# Damon–Eshbach surface spin waves: response to field, thickness, magnetisation and wavelength

## Result

A ferromagnetic film of thickness $d$ is magnetised in its plane, along an applied field $H$. A spin wave with wavenumber $k>0$ runs in the plane, perpendicular to the magnetisation. Its angular frequency $\omega$ obeys

$$\omega^2=\omega_H(\omega_H+\omega_M)+\frac{\omega_M^2}{4}\left(1-e^{-2kd}\right),$$

$$\omega_H=\gamma\mu_0H,\qquad \omega_M=\gamma\mu_0M_s .$$

Here $M_s$ is the saturation magnetisation and $\gamma>0$ is the magnitude of the gyromagnetic ratio in rad s⁻¹ T⁻¹. With $E=e^{-2kd}$, completing the square gives an equivalent form:

$$\omega^2=\left(\omega_H+\frac{\omega_M}{2}\right)^2-\frac{\omega_M^2}{4}E .$$

The premises are a laterally infinite, uniform film with $H>0$, small precession amplitude, and no exchange, anisotropy or damping. The dynamic field is magnetostatic, $\nabla\times\mathbf h=0$, inside and outside the film. The antenna sets $k$ and does not otherwise act on the wave.

## Question

A coplanar antenna selects the wavelength $\lambda=2\pi/k=$ 5000 nm in a soft-magnetic model film of thickness 50 nm. The applied field is $\mu_0H=$ 50 mT. The film has an assumed $\mu_0M_s=$ 1 T and an assumed $g=$ 2, with $\gamma=g\mu_B/\hbar$.

How does the frequency $f=\omega/2\pi$ respond when one of these changes is made and the rest is kept?

1. The field $\mu_0H$ is raised to 60 mT.
2. The thickness is doubled to 100 nm.
3. The magnetisation $\mu_0M_s$ is lowered to 0.9 T.
4. The wavelength is halved to 2500 nm.

How do changes 2 and 4 differ in their effect on the group velocity $v_g=\partial\omega/\partial k$?

## Prediction by reasoning

**Signs.** The first form of $\omega^2$ increases with each of $\omega_H$, $\omega_M$, $d$ and $k$. Changes 1, 2 and 4 therefore raise the frequency, and change 3 lowers it.

**Equal shifts.** Thickness and wavenumber enter through the product $kd$ alone. Doubling $d$ and halving $\lambda$ both double this product, so changes 2 and 4 give the same frequency.

**Sizes.** Differentiating $\omega^2$ and dividing by $2\omega$ gives the slopes

$$\frac{\partial\omega}{\partial\omega_H}=\frac{\omega_H+\omega_M/2}{\omega},\qquad
\frac{\partial\omega}{\partial\omega_M}=\frac{\omega_H+\tfrac12\omega_M(1-E)}{2\omega},$$

$$\frac{\partial\omega}{\partial d}=\frac{\omega_M^2kE}{4\omega},\qquad
v_g=\frac{\partial\omega}{\partial k}=\frac{\omega_M^2dE}{4\omega}.$$

The second form of $\omega^2$ shows that $\omega_H+\omega_M/2>\omega$. The frequency thus rises with $\mu_0H$ more steeply than $\gamma/2\pi$.

A slope times the change of its parameter is the tangent estimate of the shift. The side on which it errs follows from the curvature:

$$\frac{\partial^2\omega}{\partial\omega_H^2}=-\frac{\omega_M^2E}{4\omega^3},\qquad
\frac{\partial^2\omega}{\partial\omega_M^2}=-\frac{\omega_H^2E}{4\omega^3}.$$

Both are negative. In $d$, the second derivative of $\omega^2$ is $-k^2\omega_M^2E<0$, and in $k$ it is $-d^2\omega_M^2E<0$. The square root is increasing and concave, so $\omega$ is concave in these variables too. A concave curve lies below its tangent. The tangent therefore overstates the rises of changes 1, 2 and 4, and it understates the fall of change 3.

**Group velocity.** Doubling $kd$ turns $E$ into $E^2$ and $\omega$ into a larger $\omega'$. The velocity is multiplied by

$$2E\,\frac{\omega}{\omega'}\ \text{ for doubled } d,\qquad E\,\frac{\omega}{\omega'}\ \text{ for halved } \lambda .$$

The second factor is below 1, because $E<1$ and $\omega<\omega'$. A shorter wavelength slows the wave. The first factor is twice as large, and the wave speeds up if $2E\omega>\omega'$.

## Calculation

The starting state has $\omega_H/2\pi=$ 1.40 GHz, $\omega_M/2\pi=$ 28.0 GHz and $kd=$ 0.0628. The dispersion relation gives $f=$ 8.02 GHz.

The field slope is 53.8 GHz/T, compared with $\gamma/2\pi=$ 28.0 GHz/T.

In the table, the full shift is the difference between two evaluations of the dispersion relation.

| Change | Tangent estimate (GHz) | Full shift (GHz) | New $f$ (GHz) |
|---|---:|---:|---:|
| 1. Higher field | 0.538 | 0.525 | 8.54 |
| 2. Doubled thickness | 1.35 | 1.18 | 9.20 |
| 3. Lower magnetisation | −0.533 | −0.536 | 7.48 |
| 4. Halved wavelength | 1.35 | 1.18 | 9.20 |

The signs, the equality of shifts 2 and 4, and the side of each tangent error agree with the prediction. Of the changes listed, doubling $kd$ shifts the frequency most.

The group velocity starts at 6.77 km/s. It rises to 10.4 km/s for the doubled thickness and falls to 5.20 km/s for the halved wavelength. Two changes with the same effect on frequency thus have opposite effects on the speed of a wave packet. These values belong to the model film with its assumed $M_s$ and $g$.

The group-velocity comparison of changes 2 and 4 can be read from the plot of $f$ against $k$ for thicknesses of 50 nm and 100 nm, with $\mu_0H=$ 50 mT, $\mu_0M_s=$ 1 T and $g=$ 2 held fixed. From the starting state on the lower curve, change 2 leads straight up to the upper curve and change 4 leads along the lower curve, and both end at the same frequency. The slope, which is $v_g/2\pi$, is steeper than at the start after change 2 and shallower after change 4.

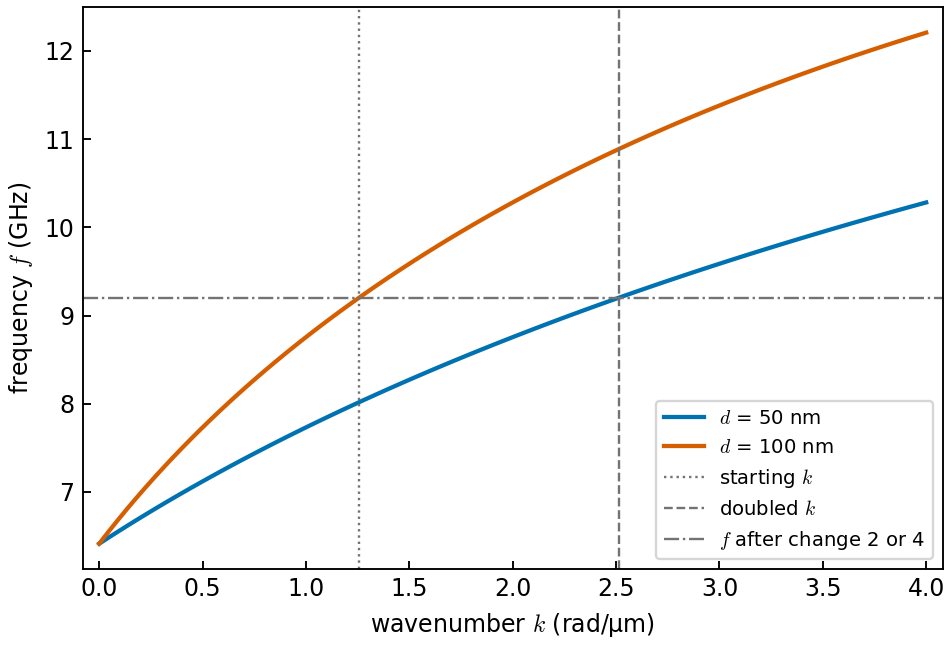

## Proof of the dispersion relation

**Response of the magnetisation.** Let $z$ point along $H$ and the static magnetisation, $x$ along the wavevector, and $y$ along the film normal. The film fills $|y|<d/2$. The dynamic parts $\mathbf m$ and $\mathbf h$ vary as $e^{i(kx-\omega t)}$. The Landau–Lifshitz equation without damping, $\dot{\mathbf M}=-\gamma\mu_0\mathbf M\times\mathbf H$, gives to first order

$$\omega_Hm_x+i\omega m_y=\omega_Mh_x,\qquad -i\omega m_x+\omega_Hm_y=\omega_Mh_y .$$

For $\omega\ne\omega_H$ the solution is

$$m_x=\chi h_x-i\kappa h_y,\qquad m_y=i\kappa h_x+\chi h_y,$$

$$\chi=\frac{\omega_H\omega_M}{\omega_H^2-\omega^2},\qquad \kappa=\frac{\omega\,\omega_M}{\omega_H^2-\omega^2}.$$

**Potential.** Since $\nabla\times\mathbf h=0$, write $\mathbf h=-\nabla\psi$. In $\nabla\cdot(\mathbf h+\mathbf m)=0$ the $\kappa$ terms cancel, which leaves $(1+\chi)\nabla^2\psi=0$. For $1+\chi\ne0$ the potential inside the film is

$$\psi=\left(Ae^{ky}+Be^{-ky}\right)e^{i(kx-\omega t)} .$$

Outside, $\psi$ decays as $e^{-k|y|}$.

**Surfaces.** Both $\psi$ and the normal induction $b_y$ are continuous. Inside, $b_y/\mu_0=-(1+\chi)\partial_y\psi+\kappa k\psi$. Outside, $b_y/\mu_0$ equals $k\psi$ above the film and $-k\psi$ below it. The conditions at $y=d/2$ and $y=-d/2$ are

$$-(2+\chi-\kappa)e^{kd/2}A+(\chi+\kappa)e^{-kd/2}B=0,$$

$$(\kappa-\chi)e^{-kd/2}A+(2+\chi+\kappa)e^{kd/2}B=0 .$$

A nonzero solution requires a vanishing determinant:

$$(2+\chi)^2-\kappa^2=(\chi^2-\kappa^2)e^{-2kd}.$$

**Frequency.** From the definitions, $\chi^2-\kappa^2=\omega_M^2/(\omega_H^2-\omega^2)$. Multiplying the condition by $\omega_H^2-\omega^2$ gives

$$4(\omega_H^2-\omega^2)+4\omega_H\omega_M+\omega_M^2=\omega_M^2e^{-2kd}.$$

Solving for $\omega^2$ yields the stated dispersion relation. For $kd>0$ it gives $\omega^2>\omega_H(\omega_H+\omega_M)$. Hence $\omega\ne\omega_H$ and $1+\chi\ne0$, as the derivation required. $\blacksquare$